# Integral iteration with the bound-state Helmholtz kernel

A bound-state equation can be rewritten as an integral equation and solved by applying an integral operator repeatedly. This guide derives the operator, the accompanying energy update and the rate of convergence in a Coulomb potential. At each **Predict**, work out an answer before reading on.

## 1. Premises

We use Hartree atomic units, with lengths in bohr and energies in hartree. One nonrelativistic electron in unbounded space obeys

$$
(T+V)\psi=\varepsilon\psi,\qquad T=-\tfrac12\nabla^2 . \tag{1}
$$

The premises are these.

1. The potential $V$ is real, local, negative, and bounded apart from a singularity of the type $1/r$. We write $W=-V>0$.
2. Wavefunctions are real, and they and their gradients are square integrable. The scalar product is $\langle f|g\rangle=\int fg\,d^3r$, and $\langle f|W|g\rangle=\int fWg\,d^3r$.
3. Every energy at which the kernel is built is negative, so that $\mu=\sqrt{-2\varepsilon}$ is real and positive.

From Section 5 onward we also take $V=-Z/r$, with a fixed nucleus of charge $Z>0$, and restrict the functions to spherical symmetry.

## 2. The kernel

Move the potential to the right of (1), move the energy to the left, and multiply by 2:

$$
(-\nabla^2+\mu^2)\psi=-2V\psi . \tag{2}
$$

To invert the operator on the left we need the decaying solution of $(-\nabla^2+\mu^2)G_\mu=\delta^3(\mathbf r)$.

> **Predict.** At $\mu=0$ this is Poisson's equation, solved by $1/(4\pi r)$. Does a positive $\mu$ change the singularity at the origin, the tail, or both?

For a spherical function, $\nabla^2 g=(rg)''/r$ at $r>0$, where primes denote derivatives. Away from the origin, therefore, $(rG_\mu)''=\mu^2\,rG_\mu$. Of the two solutions $e^{\pm\mu r}$ we keep the decaying one, so $G_\mu=Ce^{-\mu r}/r$.

To fix $C$, integrate the defining equation over a ball of radius $\rho$. By Gauss's theorem the Laplacian term gives

$$
-4\pi\rho^2G_\mu'(\rho)=4\pi C(1+\mu\rho)e^{-\mu\rho},
$$

which tends to $4\pi C$ as $\rho\to0$. The volume integral of $\mu^2G_\mu$ vanishes as $\rho^2$, and the delta function contributes 1. Hence $4\pi C=1$ and

$$
G_\mu(r)=\frac{e^{-\mu r}}{4\pi r}. \tag{3}
$$

The leading singularity is unchanged, and the tail is cut off over the length $1/\mu$. We use the same symbol for the convolution,

$$
(G_\mu f)(\mathbf r)=\int G_\mu(|\mathbf r-\mathbf r'|)\,f(\mathbf r')\,d^3r' .
$$

Since $T$ is nonnegative and $\varepsilon<0$, the operator $T-\varepsilon=\tfrac12(-\nabla^2+\mu^2)$ is positive and has a unique, symmetric inverse:

$$
R(\varepsilon)=(T-\varepsilon)^{-1}=2G_\mu .
$$

## 3. The iteration

Applying $G_\mu$ to (2) gives $\psi=-2G_\mu(V\psi)$. For a trial pair $(\psi,\varepsilon)$ that does not yet satisfy this equation, the right side defines a new function:

$$
\boxed{\;\tilde\psi=-2G_\mu(V\psi)=K\psi,\qquad K=R(\varepsilon)W\;} \tag{4}
$$

Equivalently, $\tilde\psi$ is the decaying solution of

$$
(T-\varepsilon)\tilde\psi=W\psi . \tag{5}
$$

Comparison with (1) shows that $\tilde\psi=\psi$ holds if and only if $(\psi,\varepsilon)$ solves the Schrödinger equation. Finding a bound state thus means finding an energy at which $K$ has the eigenvalue 1.

> **Predict.** If $V$ and $\psi$ are spherical, the convolution reduces to one radial integral. Which change of variable removes the denominator of the kernel?

Use the distance $s=|\mathbf r-\mathbf r'|$. From $s^2=r^2+r'^2-2rr'\cos\theta$ we have $s\,ds=-rr'\,d\cos\theta$, and this factor $s$ cancels the denominator:

$$
\int G_\mu\,d\Omega'=\frac{1}{2rr'}\int_{|r-r'|}^{r+r'}e^{-\mu s}\,ds
=\frac{e^{-\mu|r-r'|}-e^{-\mu(r+r')}}{2\mu rr'} .
$$

Inserting this in (4), with the radial measure $r'^2dr'$, gives

$$
r\tilde\psi(r)=\frac1\mu\int_0^\infty\left[e^{-\mu|r-r'|}-e^{-\mu(r+r')}\right]W(r')\,r'\psi(r')\,dr' . \tag{6}
$$

No derivative of $\psi$ appears. For a Coulomb potential $W(r')\,r'=Z$, so the integrand is free of the nuclear singularity as well.

## 4. The energy update

The kernel depends on the unknown energy, and we update $\varepsilon$ together with $\psi$ at each step. Because $W>0$, the expression $\langle f|W|g\rangle$ is a scalar product. The operator $K$ is symmetric in it, since $\langle f|W|Kg\rangle=\langle Wf|R|Wg\rangle$ is unchanged when $f$ and $g$ are exchanged. The Rayleigh quotient of $K$ in this scalar product is

$$
\Lambda(\varepsilon)=\frac{\langle\psi|W|\tilde\psi\rangle}{\langle\psi|W|\psi\rangle}
=\frac{\langle W\psi|R(\varepsilon)|W\psi\rangle}{\langle\psi|W|\psi\rangle}.
$$

At a solution it equals 1. We therefore take one Newton step on the equation $\Lambda(\varepsilon)=1$, holding $\psi$ fixed.

> **Predict.** Newton's method needs $d\Lambda/d\varepsilon$. Does this derivative cost a second convolution?

Differentiating $(T-\varepsilon)R=1$ gives $dR/d\varepsilon=R^2$. By symmetry, one factor $R$ can act on each side, and each turns $W\psi$ into $\tilde\psi$:

$$
\frac{d\Lambda}{d\varepsilon}=\frac{\langle\tilde\psi|\tilde\psi\rangle}{\langle\psi|W|\psi\rangle}>0 .
$$

No second convolution is needed. The Newton step is $\Delta\varepsilon=(1-\Lambda)/(d\Lambda/d\varepsilon)$, in which $\langle\psi|W|\psi\rangle$ cancels as a common denominator:

$$
\boxed{\;\Delta\varepsilon=\frac{\langle\psi|W|\psi-\tilde\psi\rangle}{\langle\tilde\psi|\tilde\psi\rangle}
=\frac{\langle V\psi|\tilde\psi-\psi\rangle}{\langle\tilde\psi|\tilde\psi\rangle}\;} \tag{7}
$$

If $\Lambda>1$, the operator amplifies the trial function and the update lowers the energy. Multiplying $\psi$ by a constant multiplies $\tilde\psi$ by the same constant and leaves (7) unchanged. Rescaling $\tilde\psi$ separately would change (7), which fixes the order of operations:

1. Set $\mu=\sqrt{-2\varepsilon}$ and compute $\tilde\psi$ from (4).
2. Compute $\Delta\varepsilon$ from (7) and set $\varepsilon_{\rm new}=\varepsilon+\Delta\varepsilon$.
3. Rescale $\tilde\psi$ and use it as the next $\psi$, provided $\varepsilon_{\rm new}<0$.

> **Predict.** Can $\varepsilon_{\rm new}$ fall below the ground-state energy? Compare it with the energy expectation value of $\tilde\psi$.

Write $\xi=\tilde\psi-\psi$. Equation (5) gives $(T+V)\tilde\psi=\varepsilon\tilde\psi-W\xi$, so the expectation value is

$$
E[\tilde\psi]=\frac{\langle\tilde\psi|T+V|\tilde\psi\rangle}{\langle\tilde\psi|\tilde\psi\rangle}
=\varepsilon-\frac{\langle\tilde\psi|W|\xi\rangle}{\langle\tilde\psi|\tilde\psi\rangle}.
$$

Split $\tilde\psi=\psi+\xi$ in the last numerator. The part containing $\psi$ reproduces (7), leaving

$$
\varepsilon_{\rm new}=E[\tilde\psi]+\frac{\langle\xi|W|\xi\rangle}{\langle\tilde\psi|\tilde\psi\rangle}\;\ge\;E[\tilde\psi]. \tag{8}
$$

By the variational principle, $E[\tilde\psi]$ is at least the ground-state energy. Under premise 1, every updated energy is therefore an upper bound to it.

## 5. The spectrum of the operator for a Coulomb potential

Now let $W=Z/r$. Repeated application of $K$ is governed by its eigenvalues. Applying $T-\varepsilon$ to $K\chi=\lambda\chi$ gives

$$
\left(T+\tfrac12\mu^2\right)\chi=\frac{Z}{\lambda r}\,\chi . \tag{9}
$$

> **Predict.** Equation (9) is a hydrogen-like equation with the energy prescribed and the charge $Z/\lambda$ adjustable. Which values of $\lambda$ are allowed?

Put $\chi=e^{-\mu r}f(x)$ with $x=2\mu r$. Carrying out the derivatives gives

$$
\left(T+\tfrac12\mu^2\right)\chi=-\frac{\mu}{r}\,e^{-\mu r}\left[xf''+(2-x)f'-f\right],
$$

so (9) becomes

$$
xf''+(2-x)f'+\left(\frac{Z}{\lambda\mu}-1\right)f=0 .
$$

This is the associated Laguerre equation. It has the polynomial solution $L^{(1)}_{n-1}(x)$ when the last bracket equals $n-1$, with $n=1,2,\dots$; our convention is $L^{(1)}_0=1$ and $L^{(1)}_1=2-x$. Thus

$$
\boxed{\;\lambda_n=\frac{Z}{n\mu},\qquad \chi_n=e^{-\mu r}L^{(1)}_{n-1}(2\mu r)\;} \tag{10}
$$

These eigenfunctions, which share one exponent $\mu$, are the Coulomb Sturmians. Laguerre orthogonality gives

$$
\langle\chi_m|W|\chi_n\rangle=\frac{\pi Z}{\mu^2}\int_0^\infty xe^{-x}L^{(1)}_{m-1}L^{(1)}_{n-1}\,dx=\frac{\pi Z}{\mu^2}\,n\,\delta_{mn}. \tag{11}
$$

The Laguerre polynomials are complete for the weight $xe^{-x}$, so (10) lists all the spherical eigenfunctions of $K$. The condition $\lambda_n=1$ gives $\mu=Z/n$, and hence the levels $-Z^2/(2n^2)$. The lowest is the 1s state $e^{-Zr}$, with energy $\varepsilon_*=-Z^2/2$.

## 6. Contraction at fixed energy

Hold $\mu$ fixed and suppose the trial function has a nonzero component along $\chi_1$. Scale that component to 1:

$$
\psi=\chi_1+\sum_{n\ge2}b_n\chi_n .
$$

Measure the shape error $d$ by the norm of the sum relative to the norm of $\chi_1$, both in the scalar product weighted by $W$. By (11),

$$
d^2=\sum_{n\ge2}n\,b_n^2 . \tag{12}
$$

> **Predict.** By what factor does each $b_n$ change in one step, and does that factor depend on $\mu$?

The operator multiplies $\chi_n$ by $\lambda_n$, and rescaling divides everything by $\lambda_1$. Therefore

$$
b_n^{\rm new}=\frac{\lambda_n}{\lambda_1}\,b_n=\frac{b_n}{n},\qquad d_{\rm new}\le\frac d2 . \tag{13}
$$

Both $Z$ and $\mu$ cancel. At $\mu=Z$ the eigenvalues themselves are $1,\tfrac12,\tfrac13,\dots$, so the 1s component is preserved and the slowest error component is halved at each step.

At any other fixed $\mu$ the iteration contracts by the same ratios, but its limit is $e^{-\mu r}$, which has the wrong exponent. The energy update is what moves $\mu$ to $Z$.

## 7. Contraction with the energy update

Let both the function and the energy change. Expand in the Sturmians at $\mu=Z$, denoted $\phi_n$, which stay the same from step to step:

$$
\psi=\phi_1+\sum_{n\ge2}b_n\phi_n,\qquad \varepsilon=\varepsilon_*+\eta .
$$

The shape error $d$ is given by (12) with these coefficients. We count $d$ and $\eta$ as small quantities of first order and mark operators at $\varepsilon_*$ with a star.

> **Predict.** At first order, does an energy error produce a shape error? Does a shape error produce an energy error?

From $dR/d\varepsilon=R^2$ we have $K=K_*+\eta R_*K_*+O(\eta^2)$. Since $K_*\phi_1=\phi_1$, to first order

$$
\tilde\psi=\phi_1+\sum_{n\ge2}\frac{b_n}{n}\phi_n+\eta R_*\phi_1 .
$$

To evaluate the last term, note that $\phi_2=(2-2Zr)\phi_1$, so $r\phi_1=(2\phi_1-\phi_2)/(2Z)$. Multiplying by $1/r=W/Z$ expresses $\phi_1$ as $W$ times a sum of Sturmians, and then

$$
R_*\phi_1=\frac{K_*(2\phi_1-\phi_2)}{2Z^2}=\frac{1}{Z^2}\left(\phi_1-\tfrac14\phi_2\right).
$$

Rescaling by the new coefficient of $\phi_1$, which is $1+\eta/Z^2$, alters the other coefficients at second order. The first-order result is

$$
b_2^{\rm new}=\frac{b_2}{2}-\frac{\eta}{4Z^2},\qquad b_n^{\rm new}=\frac{b_n}{n}\quad(n\ge3). \tag{14}
$$

An energy error does feed the shape error, through $\phi_2$.

For the reverse direction, expand the numerator of (7). By (11), its part independent of $\eta$ is $(\pi/Z)\sum_{n\ge2}n\,b_n^2(1-1/n)$. Its part linear in $\eta$ is $-\eta\langle K_*\psi|K_*\psi\rangle$. With $\langle\phi_1|\phi_1\rangle=\pi/Z^3$, this gives

$$
\langle\psi|W|\psi-\tilde\psi\rangle=\frac{\pi}{Z}\sum_{n\ge2}(n-1)b_n^2-\frac{\pi}{Z^3}\,\eta+O(\eta^2,\eta d).
$$

The denominator of (7) is $\pi/Z^3$ plus first-order terms. The quotient thus contains $-\eta$, which cancels the old energy error and leaves

$$
\eta_{\rm new}=Z^2\sum_{n\ge2}(n-1)\,b_n^2+O(\eta^2,\eta d,d^3). \tag{15}
$$

The new energy error has no first-order term. The linearised map of $(\eta,b_2,b_3,\dots)$ is therefore triangular, with eigenvalues $0,\tfrac12,\tfrac13,\dots$, and a start sufficiently close to the 1s state converges to it. In this map $b_2$ comes to dominate unless it vanishes after the first step. When it dominates, (14) and (15) give

$$
\boxed{\;\frac{d_{\rm new}}{d}\to\frac12,\qquad\frac{\eta_{\rm new}}{\eta}\to\frac14\;} \tag{16}
$$

## 8. Numerical illustration: the hydrogen atom

Take $Z=1$ and the trial function $\psi=e^{-ar}$ with $a$ = 0.8 bohr⁻¹. Its kinetic and potential expectation values are $a^2/2$ and $-a$. We start from their sum, $\varepsilon_0$ = -0.480 hartree, so that $\mu$ = 0.97980 bohr⁻¹.

### The first step in closed form

For $u=r\tilde\psi$, equation (5) reads $-u''+\mu^2u=2e^{-ar}$. For $\mu\ne a$, a particular solution is $2e^{-ar}/(\mu^2-a^2)$. Adding the multiple of $e^{-\mu r}$ that makes $u(0)=0$ gives

$$
\tilde\psi=\frac{2\left(e^{-ar}-e^{-\mu r}\right)}{(\mu^2-a^2)\,r},
$$

which is also the value of the integral (6). The three integrals in (7) are now integrals of exponentials:

$$
\langle\psi|W|\psi\rangle=\frac{\pi}{a^2},\qquad
\langle\psi|W|\tilde\psi\rangle=\frac{4\pi}{a(a+\mu)^2},\qquad
\langle\tilde\psi|\tilde\psi\rangle=\frac{8\pi}{a\mu(a+\mu)^3}.
$$

They yield

$$
\Lambda=\frac{4a}{(a+\mu)^2},\qquad
\Delta\varepsilon=\frac{\mu(a+\mu)\left[(a+\mu)^2-4a\right]}{8a}. \tag{17}
$$

Here $\Lambda$ = 1.01021 exceeds 1, so the energy falls: $\Delta\varepsilon$ = -0.0088082 hartree and $\varepsilon_1$ = -0.4888082 hartree. Quadrature gives $E[\tilde\psi]$ = -0.4934233 hartree, which lies between $-\tfrac12$ and $\varepsilon_1$, as (8) requires.

### Further steps in the Sturmian basis

Write $\psi=\sum_n c_n\phi_n$. The Laguerre recurrence gives $r\phi_n=\tfrac n2(2\phi_n-\phi_{n+1}-\phi_{n-1})$, with $\phi_0=0$, and the overlaps follow from $\langle\phi_m|\phi_n\rangle=\langle\phi_m|W|r\phi_n\rangle$. Using (9) and (11), and dropping a common factor $\pi$, the matrices of $T-\varepsilon_*$, of $W$ and of the overlap are

$$
D_{mn}=n^2\delta_{mn},\qquad W_{mn}=n\,\delta_{mn},\qquad
S_{mn}=mn\left(\delta_{mn}-\tfrac12\delta_{m,n+1}-\tfrac12\delta_{m,n-1}\right).
$$

Equations (5) and (7) become

$$
(\mathbf D-\eta\mathbf S)\,\tilde{\mathbf c}=\mathbf W\mathbf c,\qquad
\Delta\varepsilon=\frac{\mathbf c^{\mathsf T}\mathbf W(\mathbf c-\tilde{\mathbf c})}{\tilde{\mathbf c}^{\mathsf T}\mathbf S\,\tilde{\mathbf c}} .
$$

The starting coefficients come from the Laguerre generating function,

$$
\sum_{j\ge0}t^jL^{(1)}_j(x)=\frac{e^{-xt/(1-t)}}{(1-t)^2}.
$$

With $x=2r$ and $t=(a-1)/(a+1)$, it gives $e^{-ar}=(1-t)^2\sum_n t^{n-1}\phi_n$. Initially, then, $b_n=t^{n-1}$ with $t$ = −0.1111.

> **Predict.** The starting $b_2$ is negative, and (8) keeps $\eta$ from being negative. Does the ratio of successive shape errors approach $\tfrac12$ from above or from below?

The two terms of $b_2^{\rm new}$ in (14) have the same sign, so the approach should be from above. Keeping 12 basis functions and rescaling to $c_1=1$ after each step $k$ gives the following values, with energies in hartree.

| $k$ | $\varepsilon_k$ | $\eta_k$ | $\eta_k/\eta_{k-1}$ | $d_k$ | $d_k/d_{k-1}$ |
|---|---|---|---|---|---|
| 0 | -0.4800000 | 0.0200 | – | 0.159 | – |
| 1 | -0.4888082 | 0.0112 | 0.560 | 0.0861 | 0.543 |
| 2 | -0.4964431 | 0.00356 | 0.318 | 0.0470 | 0.545 |
| 3 | -0.4989252 | 0.00107 | 0.302 | 0.0247 | 0.526 |
| 4 | -0.4996987 | 3.01 × 10⁻⁴ | 0.280 | 0.0127 | 0.515 |
| 5 | -0.4999195 | 8.05 × 10⁻⁵ | 0.267 | 0.00648 | 0.508 |
| 6 | -0.4999791 | 2.09 × 10⁻⁵ | 0.259 | 0.00327 | 0.504 |
| 7 | -0.4999947 | 5.32 × 10⁻⁶ | 0.255 | 0.00164 | 0.502 |
| 8 | -0.4999987 | 1.34 × 10⁻⁶ | 0.253 | 8.22 × 10⁻⁴ | 0.501 |

The energy in row 1 reproduces the closed form (17). All the energies are negative, as premise 3 requires, and lie above $-\tfrac12$. All the shape ratios exceed $\tfrac12$, as predicted.

Inserting the coefficients of step 7 in (15) predicts $\eta_8$ = 1.345 × 10⁻⁶ hartree, against 1.344 × 10⁻⁶ hartree from the iteration. In the last step the shape error is multiplied by 0.501 and the energy error by 0.253, close to the limits $\tfrac12$ and $\tfrac14$ of (16).

The errors $d_k$ and $\eta_k$ are plotted on a logarithmic scale against the step $k$, for $Z=1$ and $a$ = 0.8 bohr⁻¹, together with lines through the last points that fall by the limiting factors of (16). Both errors fall more slowly than their lines at first and then settle onto them. The energy line is twice as steep as the shape line, because by (15) the energy error is quadratic in the shape error.

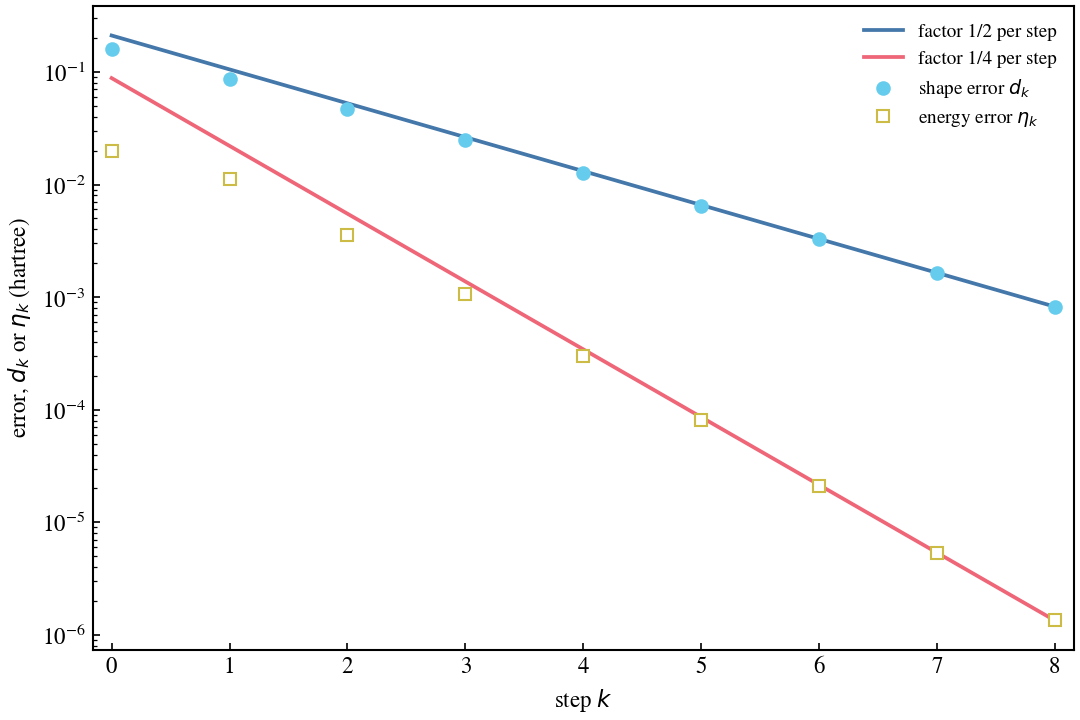

